**Lecturer:** Here is the problem. In a model of Sb$^{12+}$, one level of $4p^6 4d^3$ is coupled by light to two orthonormal upper basis states of equal $J$, $M$ and parity: state 1 from $4p^5 4d^4$, state 2 from $4p^6 4d^2 4f$. The assumed parameters are

- energies above the lower level: $E_1 =$ 88 eV, $E_2 =$ 84 eV;
- real reduced dipole amplitudes: $d_1 =$ 1.5 $ea_0$, $d_2 =$ 1.0 $ea_0$.

Which real coupling $V$ makes one mixed state dark? Find the energy, wavelength and line strength of the remaining line.

**Student:** Both basis states absorb. How can mixing destroy a line without destroying strength?

**Lecturer:** It transfers the strength. A mixed state $(c_1,c_2)$ has amplitude $c_1d_1+c_2d_2$, the projection of the vector $(d_1,d_2)$ on that state. The two mixed states are orthonormal, so their squared projections add up to
$$S=d_1^2+d_2^2 .$$
If one projection vanishes, the other state carries all of $S$.

**Student:** Then dark means $c_1d_1+c_2d_2=0$. That fixes the state, but where does $V$ come in?

**Lecturer:** The dark vector is proportional to $(d_2,-d_1)$, and it must also be an eigenvector:
$$\begin{pmatrix}E_1&V\\V&E_2\end{pmatrix}\begin{pmatrix}d_2\\-d_1\end{pmatrix}=E_D\begin{pmatrix}d_2\\-d_1\end{pmatrix}.$$
With $d_1$ and $d_2$ nonzero, the two rows give
$$E_D=E_1-V\frac{d_1}{d_2}=E_2-V\frac{d_2}{d_1}.$$
For $E_1\neq E_2$ and $d_1^2\neq d_2^2$, equating them yields
$$\frac{V}{E_1-E_2}=\frac{d_1d_2}{d_1^2-d_2^2}.$$

**Student:** So I insert the numbers:
$$V=(4\ \text{eV})\,\frac{(1.5\,ea_0)(1.0\,ea_0)}{(1.5\,ea_0)^2-(1.0\,ea_0)^2}=4.80\ \text{eV}.$$
The dipole units cancel. But why shouldn't the lower state be the bright one?

**Lecturer:** The bright vector is orthogonal to the dark one, hence proportional to $(d_1,d_2)$. The first row of its eigenvalue equation gives
$$E_B=E_1+V\frac{d_2}{d_1}.$$
Subtract the first form of $E_D$:
$$E_B-E_D=V\left(\frac{d_2}{d_1}+\frac{d_1}{d_2}\right)=\frac{V\,(d_1^2+d_2^2)}{d_1d_2}.$$
This has the sign of $Vd_1d_2$. Here that product is positive, so the bright state is the upper one.

**Student:** I object. The sign of a basis state is arbitrary, so I can flip the sign of $V$.

**Lecturer:** Replacing state 2 by its negative flips $V$ and $d_2$ together. Both $Vd_1d_2$ and the extinction condition survive. Flipping $V$ alone changes the physics: one side of the condition changes sign, the other doesn't, and neither state is dark.

The line strengths of the two mixed states are plotted against $V$, with $E_1=$ 88 eV, $E_2=$ 84 eV, $d_1=$ 1.5 $ea_0$ and $d_2=$ 1.0 $ea_0$ held fixed. At $V=$ 4.80 eV the lower state is dark and the upper one carries all of $S$. At the opposite coupling both lines are present, and the lower one is the stronger.

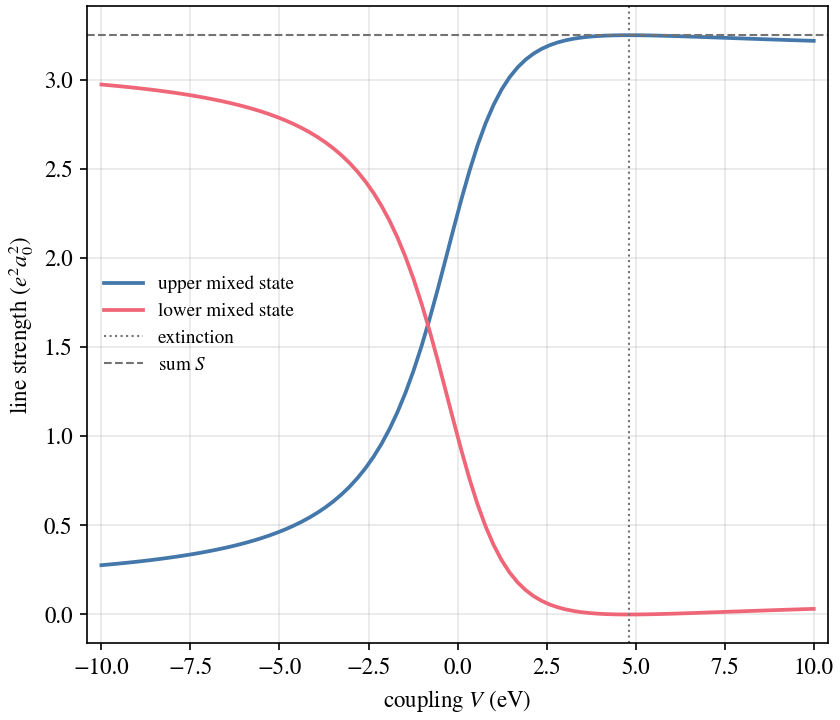

**Student:** Then the energies are
$$E_B=88\ \text{eV}+(4.80\ \text{eV})\frac{1.0\,ea_0}{1.5\,ea_0}=91.2\ \text{eV},$$
$$E_D=88\ \text{eV}-(4.80\ \text{eV})\frac{1.5\,ea_0}{1.0\,ea_0}=80.8\ \text{eV}.$$

**Lecturer:** And the line that remains?

**Student:** Its vacuum wavelength is $\lambda=hc/E_B=$ 13.59 nm, and its strength is
$$S=(1.5\,ea_0)^2+(1.0\,ea_0)^2=3.25\ e^2a_0^2 .$$
The line at $E_D$ has zero strength in this model.